Why do Wannier functions, density matrices and hoppings share a decay length but not a power law?

I have read that in a one-dimensional insulator all three fall off as x^(−p) e^(−hx), with p = 3/4, 1/2 and 3/2, and that h = mEg/(ħ²G) for a weak gap Eg. Where do the powers come from, what happens to h at a large gap, and how far out must I go to see the powers? I would like numbers for the complex band of MgO along [001].

Answer

All three are Fourier coefficients of functions with a common branch point. Its distance from the real k axis sets h, and its order in each function sets p.

1. Model and dimensional analysis

Take independent electrons at zero temperature on a chain of period a with orthonormal orbitals: an anion orbital of energy −Δ at each x = na, and a cation orbital of energy +Δ midway between. Each anion couples to its right neighbour with +t and to its left with −t; Δ and t are positive. With θ = ka and a factor i absorbed in the cation phase, the Bloch matrix has diagonal entries −Δ, +Δ and off-diagonal entries 2t sin(θ/2). The bands are ±E, with

E(θ) = √(Δ² + 4t² sin²(θ/2)),

so the gap Eg = 2Δ lies at k = 0. The lower band is full.

Two energies and one length leave one dimensionless parameter, g = Eg/(4t). Hence ha is a function of g, and a dimensionless amplitude at x = na is a function of g and n.

Define fₙ = (1/2π) ∫ f(θ) e^(inθ) dθ over −π < θ < π. The three quantities are:

• the density matrix per spin between anions, ρₙ, from the lower band's anion weight P = (1 + Δ/E)/2;
• the Wannier amplitude on anion n, Wₙ, from √P, which fixes the Bloch phase by making the anion component positive;
• the hopping between Wannier functions, Jₙ, from the band energy −E.

2. The decay rate

Define η by sinh(η/2) = g. Then E² = 2t²(cosh η − cos θ), which vanishes at θ = ±iη. Off the cuts θ = iy, |y| ≥ η (repeated with period 2π), Re E > 0, so E, P and √P are analytic there.

The Paley–Wiener theorem for periodic functions says that f is analytic in the strip |Im θ| < η if and only if fₙ = O(e^(−η′|n|)) for every η′ < η. The common rate is therefore

h = η/a = (2/a) arsinh g.

Another Bloch phase cannot raise it. Any anion component u obeys u(θ)u(θ*)* = P(θ), so a wider strip for u would make P analytic at its singularity.

At an energy ε inside the gap, k = iκ with κ = (2/a) arsinh[√(Δ² − ε²)/(2t)]. Thus h is the maximum of the complex band, reached at midgap.

3. The powers

For n ≥ 1, push the contour upward. The sides Re θ = ±π cancel by periodicity, leaving an integral around the cut. Put w = η + iθ, which is proportional to k − k₀ for the branch point k₀ = ih. By Watson's lemma, a term A w^b with b > −1 contributes

−A (sin πb/π) e^(−nη) ∫₀^∞ s^b e^(−ns) ds = A n^(−1−b) e^(−nη)/Γ(−b),

so p = 1 + b. With T = tanh(η/2), expansion about w = 0 gives

E = t √(2 sinh η) w^(1/2) [1 − (w/4) coth η + …],
Δ/E = √T w^(−1/2) [1 + (w/4) coth η + …],
√P = (T^(1/4)/√2) w^(−1/4) [1 + ½√(w/T) + …].

The orders b = 1/2, −1/2 and −1/4 give your three exponents. Term by term,

Jₙ = t √(sinh η/(2π)) n^(−3/2) e^(−nη) [1 + 3 coth η/(8n) + O(n⁻²)],
ρₙ = √(T/(4π)) n^(−1/2) e^(−nη) [1 − coth η/(8n) + O(n⁻²)],
Wₙ = T^(1/4)/(√2 Γ(1/4)) · n^(−3/4) e^(−nη) [1 − B/√(nT) + O(n⁻¹)],

where B = Γ(1/4)/(8Γ(3/4)) = 0.370. The Wannier correction goes as n^(−1/2) because √P contains both w^(−1/4) and w^(1/4).

For any n ≥ 1, use E = ±i|E| on the two sides of the cut and set r = Δ/|E| = √[(cosh η − 1)/(cosh y − cosh η)]. The full integrals, over η < y < ∞, are

Jₙ = (Δ/π) ∫ r⁻¹ e^(−ny) dy,
ρₙ = (1/2π) ∫ r e^(−ny) dy,
Wₙ = (1/2π) ∫ [√(1 + r²) − 1]^(1/2) e^(−ny) dy.

4. Small and large gap

For g ≪ 1,

ha = 2g (1 − g²/6 + …).

The leading term is h = Eg/(2ħv), where ħv = ta is the slope of the gapless band. With the band-edge mass m* = ħ²Δ/(ta)², it also reads h = √(m*Eg/2)/ħ. So h scales as Eg at fixed velocity and as √Eg at fixed band-edge mass.

For your formula, take two plane waves of mass m coupled through the reciprocal vector G, with Eg ≪ ħ²G²/(2m). At k = G/2 + q their energies contain ±√[(ħ²Gq/(2m))² + Eg²/4]. The root vanishes at q = ±ih with h = mEg/(ħ²G), which is Eg/(2ħv) for v = ħG/(2m).

For g ≫ 1,

ha = 2 ln(2g) + 1/(2g²) + …,

so h grows logarithmically with the gap. Expanding Δ/E = [1 + sin²(θ/2)/g²]^(−1/2) at fixed n ≥ 1 gives

ρₙ = ½ [(2n)!/(n!)²] (t/Eg)^(2n) [1 − (2n + 1)/(4g²) + …].

Stirling's formula turns the factorials into 4ⁿ/√(πn), recovering p = 1/2.

Since arsinh g has branch points at g = ±i, the small-gap series for h converges for g < 1 and the large-gap series for g > 1. The crossover is g = 1, or Eg = 4t, where ha = 1.76.

5. Short and long distance

For g ≫ 1, both T and coth η tend to 1. The corrections in section 3 then depend on n alone, and the crossover distance is of order a.

For g ≪ 1, they depend on X = nη = hx, and the crossover moves out to x ≈ 1/h. Let η → 0 at fixed X and substitute y = η cosh s, so that r → 1/sinh s. With the modified Bessel functions K₀ and K₁,

Jₙ → tη K₁(X)/(πn),
ρₙ → η K₀(X)/(2π),
Wₙ → (η/(π√8)) ∫₀^∞ √(1 − e^(−2s)) e^(−X cosh s) ds.

In the window a ≪ x ≪ 1/h these become

Jₙ ≈ t/(πn²),
ρₙ ≈ (η/(2π)) [ln(2/X) − γ],
Wₙ ≈ (η/(π√8)) [ln(4/X) − γ − 1].

Here γ is Euler's constant, and the last line uses ∫₀^∞ [√(1 − e^(−2s)) − 1] ds = ln 2 − 1. Inside the decay length, an inverse square and two logarithms replace the three asymptotic powers.

6. Numbers for MgO along [001]

Represent the direction by an Mg–O chain with the compiled gap at Γ, Eg = 7.83 eV (Miglio 2020). Assume a = 0.42 nm and t = 2 eV; the results below belong to this model.

Then g = 0.979, η = 1.73 and h = 4.13 nm⁻¹, a decay length of 0.242 nm. Halving the assumed t gives h = 6.78 nm⁻¹, and doubling it gives 2.25 nm⁻¹.

The model sits near the crossover g = 1, and the leading limiting forms bracket h: the small-gap form gives 4.66 nm⁻¹ and the large-gap form 3.20 nm⁻¹. The plane-wave formula with the free-electron mass and G = 2π/a gives 6.87 nm⁻¹, because it replaces the chain's ħv = 0.840 eV nm by 0.570 eV nm.

The table lists each full integral divided by its leading asymptote. In parentheses is the square bracket of section 3 through its first correction.

n = 1:   W 0.609 (0.558);   ρ 0.883 (0.867);   J 1.794 (1.399)
n = 4:   W 0.790 (0.779);   ρ 0.968 (0.967);   J 1.113 (1.100)
n = 16:   W 0.892 (0.889);   ρ 0.992 (0.992);   J 1.026 (1.025)

The first correction drops to one tenth at n ≈ 1.3 for ρ, n ≈ 4.0 for J and n ≈ 20 for W. At that last distance e^(−nη) is already 2 × 10⁻¹⁵.

To first order, the local Wannier exponent is

−d ln(Wₙ e^(nη))/d ln n = 3/4 − B/(2√(nT)).

This is 0.64 at n = 4 and 0.69 at n = 16, so a fit over these distances returns less than 3/4 even when h is known.

The density matrix and the hopping come close to their asymptotic forms within a few cells, ρₙ from below and Jₙ from above, while Wₙ has reached only 0.89 of its own at n = 16. The curves show each full integral of section 3 divided by its leading asymptote for the MgO chain, g = 0.979, with n treated as continuous. The Wannier amplitude lags because its first correction falls as n^(−1/2), and the other two as 1/n.

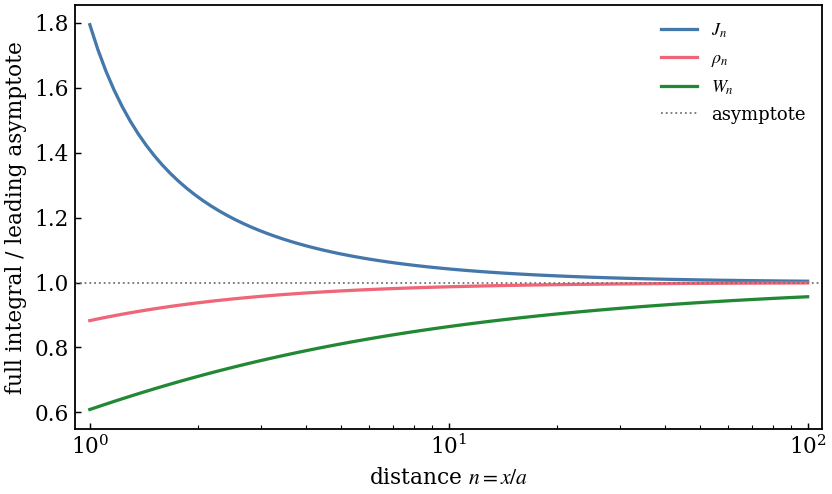

